Current decay in a thick interpoly oxide: how it responds when one condition changes

1. The question

A constant voltage is held across the oxide between the floating gate and the second polysilicon gate of a memory cell. Electrons tunnel in, a small fraction of them is trapped, and the trapped charge lowers the field that injects them. We first show that the current then decays inversely with time. We then ask how the current, the trapped charge and the lifetime respond to four separate changes: twice as many traps, a higher voltage, traps closer to the injecting electrode, and a thicker oxide.

2. Premises and conventions

The oxide is a planar slab of thickness d and permittivity ε, with the injecting electrode (the cathode) at x = 0 and the anode at x = d. The floating gate is contacted, so the voltage V across the oxide stays fixed. The elementary charge q is positive, and the current density J and the cathode field E are magnitudes.

The oxide holds N traps per unit area, each with capture cross section σ. They are empty at t = 0, they do not release electrons, and no new traps are created. The number of trapped electrons per unit area is n, and their centroid lies at x̄. No other charge in the oxide is included.

Field. By Gauss's law, the field at depth x exceeds E by q/ε times the number of electrons per unit area trapped between 0 and x. Integrating across the slab gives V = E d + (q n/ε)(d − x̄), or

E = V/d − k n,  with k = (q/ε)(1 − x̄/d).  (1)

We define the voltage shift U = k n d. It is the extra voltage that would restore the initial cathode field.

Injection. We take the current to be set by the cathode field through the Fowler–Nordheim law, with constants G and B:

J = G E² exp(−B/E).  (2)

We replace ln J by its tangent at a reference field E_ref, where (2) gives the current J_ref:

J = J_ref exp[γ(E − E_ref)],  with γ = 2/E_ref + B/E_ref².  (3)

None of the four changes alters the injecting barrier, so we keep the same E_ref, J_ref and γ throughout. Inserting (1) into (3) gives

J = J₀ exp(−b n),  with b = γ k and J₀ = J_ref exp[γ(V/d − E_ref)].  (4)

Capture. An electron crossing the oxide is trapped with probability σ(N − n). We assume σN ≪ 1, so that the same J passes every depth, and n ≪ N, so that the traps are far from full. The trapped charge then has the same profile as the traps, x̄ is constant, and

dn/dt = c J,  with c = σN/q.  (5)

Section 8 computes the effect of the tangent replacement and bounds the effect of trap filling.

3. The inverse-time law

Equations (4) and (5) combine to exp(b n) dn = c J₀ dt. Integrating from n = 0 gives exp(b n) − 1 = b c J₀ t, and therefore

n = (1/b) ln(1 + t/t₀),  J = J₀/(1 + t/t₀),  t₀ = 1/(b c J₀).  (6)

The time t₀ is the time in which the current halves. Since b = γ k, the voltage shift is

U = (d/γ) b n = (d/γ) ln(1 + t/t₀).  (7)

We call a time late when t ≫ t₀ while n ≪ N still holds. At late times

J ≈ 1/(b c t).  (8)

The initial current has dropped out. The charge grows as (1/b) ln t plus a constant, so its rate of growth is 1/(b t), and by (5) this rate fixes the current. Each late decade of time adds (d/γ) ln 10 to U, whatever the number, cross section or position of the traps.

4. The baseline

The conditions are d = 40 nm and V = 24 V, and we take the reference field to be the initial field, E_ref = 0.600 V/nm. The following parameters are assumed, and all numbers below belong to the model oxide that they define:

- relative permittivity 4
- G = 10⁻⁶ A/V² and B = 15 V/nm
- a uniform trap density of 2 × 10¹⁹ cm⁻³, so that x̄ = d/2
- σ = 10⁻¹⁸ cm²

They give N = 8.00 × 10¹³ cm⁻², a capture probability σN = 8.00 × 10⁻⁵, γ = 45 nm/V, b = 1.02 × 10⁻¹² cm² and c = 4.99 × 10¹⁴ C⁻¹. The current starts at J₀ = 5.00 × 10⁻⁴ A/cm² and halves in t₀ = 3.94 s. The voltage scale is d/γ = 0.889 V, so a late decade adds 2.05 V to the shift.

We compare all cases at a reading time of 100 s, where the baseline has t/t₀ = 25.4. At that time J = 1.89 × 10⁻⁵ A/cm², n = 3.22 × 10¹² cm⁻² and U = 2.91 V. This current lies 3.8 percent below the late form (8).

5. Rules for any change

Let a change multiply J₀ by p, b by β and c by κ, and mark the changed quantities with a prime. By (6), t₀ is divided by r = p β κ. With u = t/t₀ taken from the baseline, the currents at equal times are in the ratio

J′/J = p (1 + u)/(1 + r u).  (9)

The derivative of (9) with respect to u is p(1 − r)/(1 + r u)², which keeps one sign. The ratio therefore moves monotonically from p at the start to 1/(β κ) at late times. For the charge, (6) gives

b′n′ − b n = ln[(1 + r u)/(1 + u)],  (10)

which moves monotonically from 0 to ln r. At unchanged thickness, (7) shows that U′ − U is d/γ times (10).

Three rules follow. The early current responds through p. The late current responds through 1/(β κ). The late value of b n responds by the added amount ln r.

6. Four changes

Change 1: twice as many traps

Reasoning. Empty traps carry no charge, so the initial current stays the same. Doubling their density doubles c and leaves the centroid in place, so p = 1, β = 1 and κ = 2. The oxide passes through the same values of n and J in half the time. The late current should halve. The charge is logarithmic in time, so U should gain a fixed amount, approaching (d/γ) ln 2 = 0.616 V.

Calculation. At the reading time, (9) gives J′/J = 0.510, and (10) gives a rise in U of 0.599 V. Doubling the number of traps increases the trapped charge by 21 percent.

Change 2: the voltage raised by δV = 1 V

Reasoning. The voltage enters through J₀, so β = κ = 1 and p = exp(γ δV/d) = 3.08. The initial current rises by this factor, but the late current (8) should return to its baseline value. By (3), equal currents require equal cathode fields. The additional trapped charge must therefore cancel the added voltage, and U should rise by nearly δV. Equation (10) has the same limit, because (d/γ) ln p = δV.

Calculation. The halving time drops to 1.28 s. At the reading time J′/J = 1.03, and U has risen by 0.977 V. The current exceeds the baseline by 2.6 percent, while the trapped charge exceeds it by 34 percent. At this time the charge is the more sensitive indicator of the raised voltage.

Change 3: the traps moved toward the cathode

Reasoning. Spread the same N traps uniformly over the half of the oxide next to the cathode, so that x̄ = d/4. The weight 1 − x̄/d in (1) rises from 1/2 to 3/4, so β = 3/2 and p = κ = 1. Each trapped electron now suppresses the current more strongly, and the late current should fall to 2/3 of the baseline. Less current at the same c means fewer trapped electrons. The shift should nevertheless rise, by an amount approaching (d/γ) ln(3/2) = 0.360 V.

Calculation. At the reading time J′/J = 0.675 and n′/n = 0.747, while U has risen by 0.349 V. Charge and shift respond with opposite signs, so a larger shift does not imply more trapped electrons unless the centroid is known.

Change 4: the oxide thickened to d′ = 42 nm

Reasoning. We keep the voltage and the uniform trap density per unit volume. The initial field falls, giving p = exp[γ(V/d′ − V/d)] = 0.276. The number of traps grows with the thickness, giving κ = d′/d = 1.05. The centroid stays in the middle, so β = 1. The current ratio should start at p and recover toward 1/κ = 0.952. Since r = 0.290 is less than 1, the decay starts later, and the trapped charge should be lower by an amount approaching |ln r|/b = 1.22 × 10¹² cm⁻².

Calculation. The halving time grows to 13.6 s. At the reading time J′/J = 0.872, between the two limits, and n is lower by 1.13 × 10¹² cm⁻².

The effects of voltage and thickness on the current fade with time, while those of the number and position of the traps appear only as charge builds up. The figure shows the ratio J′/J of (9) against time for each of the four changes, taken one at a time from the baseline with d = 40 nm and V = 24 V. The curves for the higher voltage and the thicker oxide start at 3.08 and 0.276 and approach 1 and 0.952, whereas those for more traps and for traps near the cathode start at 1 and fall toward 1/2 and 2/3.

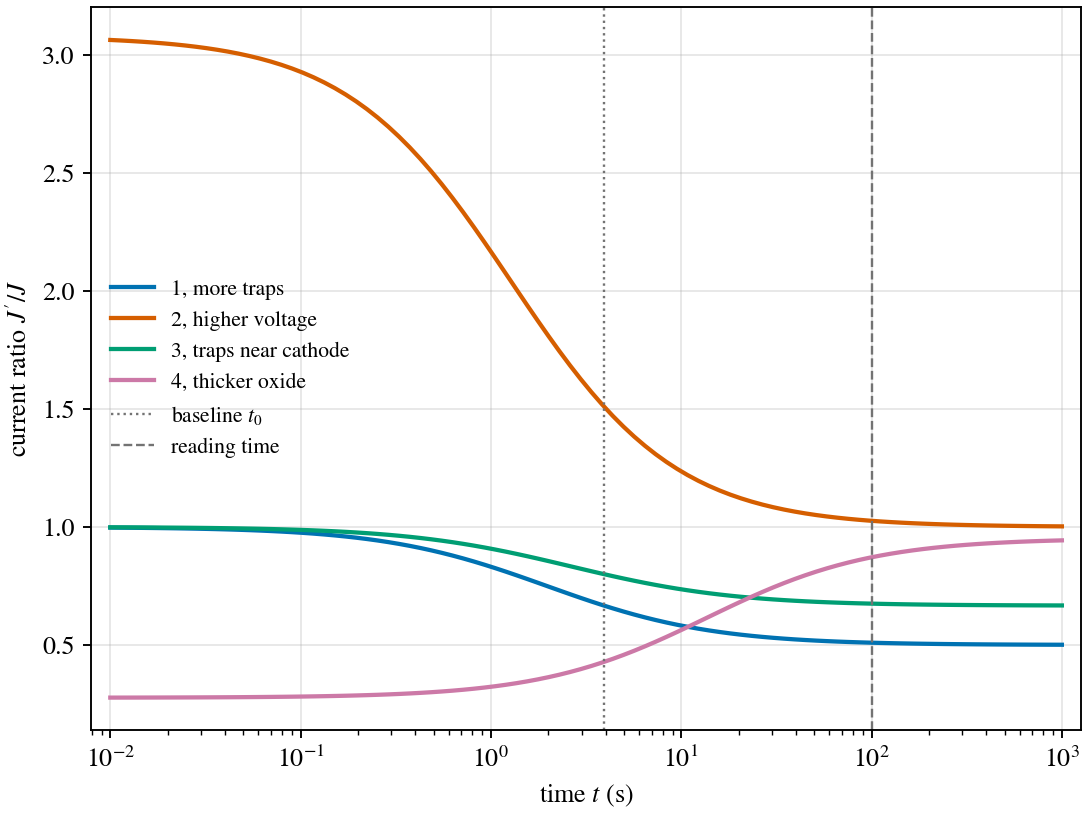

The four responses are collected here. The ratios of n and U refer to the reading time.

Change | J′/J at start | J′/J at reading | J′/J late limit | n′/n | U′/U
1, more traps | 1 | 0.510 | 1/2 | 1.21 | 1.21
2, higher voltage | 3.08 | 1.03 | 1 | 1.34 | 1.34
3, traps near cathode | 1 | 0.675 | 2/3 | 0.747 | 1.12
4, thicker oxide | 0.276 | 0.872 | 0.952 | 0.649 | 0.682

7. Response of the lifetime

We define two lifetimes. The first, t_J, ends when the current has fallen to a floor J* below J₀. The second, t_U, ends when the shift reaches a limit U*. Solving (6) and (7) for the time gives

t_J = (1/J* − 1/J₀)/(b c),  t_U = t₀ [exp(γ U*/d) − 1].  (11)

With J* = 2 × 10⁻⁵ A/cm² and U* = 1.5 V, the baseline has t_J = 94.4 s and t_U = 17.3 s.

Reasoning. Changes 1 and 3 leave J₀ and d alone, so they divide both lifetimes by r. A higher voltage starts the current farther above the floor and lengthens t_J, though by a factor less than 1/(1 − J*/J₀) = 1.04. It also builds up charge faster and divides t_U by p. The thicker oxide starts closer to the floor and has a larger c, so t_J shortens. Its t_U carries the factor 1/r = 3.45 from t₀, reduced somewhat by the smaller exponent γ U*/d′.

Calculation. Equation (11) gives these ratios to the baseline:

Change | t_J′/t_J | t_U′/t_U
1, more traps | 1/2 | 1/2
2, higher voltage | 1.03 | 0.325
3, traps near cathode | 2/3 | 2/3
4, thicker oxide | 0.849 | 3.12

For voltage and thickness the two lifetimes move in opposite directions. A lifetime projection must therefore name its failure criterion before even the sign of the response is defined.

8. The size of two approximations

The tangent. The problem can also be solved with the unexpanded law (2). Equations (1) and (5) give dE/dt = −k c G E² exp(−B/E). The time derivative of exp(B/E) is then the constant G B k c, so

exp(B/E) = exp(B d/V) + G B k c t.  (12)

The voltage appears in the first term, which the second outgrows, so the late current loses its dependence on V here too. For the baseline at the reading time, (12) and (2) give a current 0.846 times that of (6), and a shift of 2.72 V in place of 2.91 V.

For changes 1 to 4, the ratios J′/J at the reading time become 0.487, 1.03, 0.657 and 0.861. Each response keeps its sign, and the largest relative departure from the prediction (9) is 4.5 percent.

Trap filling. Keeping the factor 1 − n/N in the capture rate makes the time to reach a charge n equal to the integral of dm/[c J(m)(1 − m/N)] from m = 0 to n. Over this range 1/(1 − m/N) lies between 1 and 1/(1 − n/N), so the time is lengthened by a factor between these two values.

Among the baseline and the four changes, the largest occupancy n/N at the reading time is 5.4 percent. All the lifetimes of section 7 end before the reading time, so trap filling lengthens each of them by a factor less than 1.06.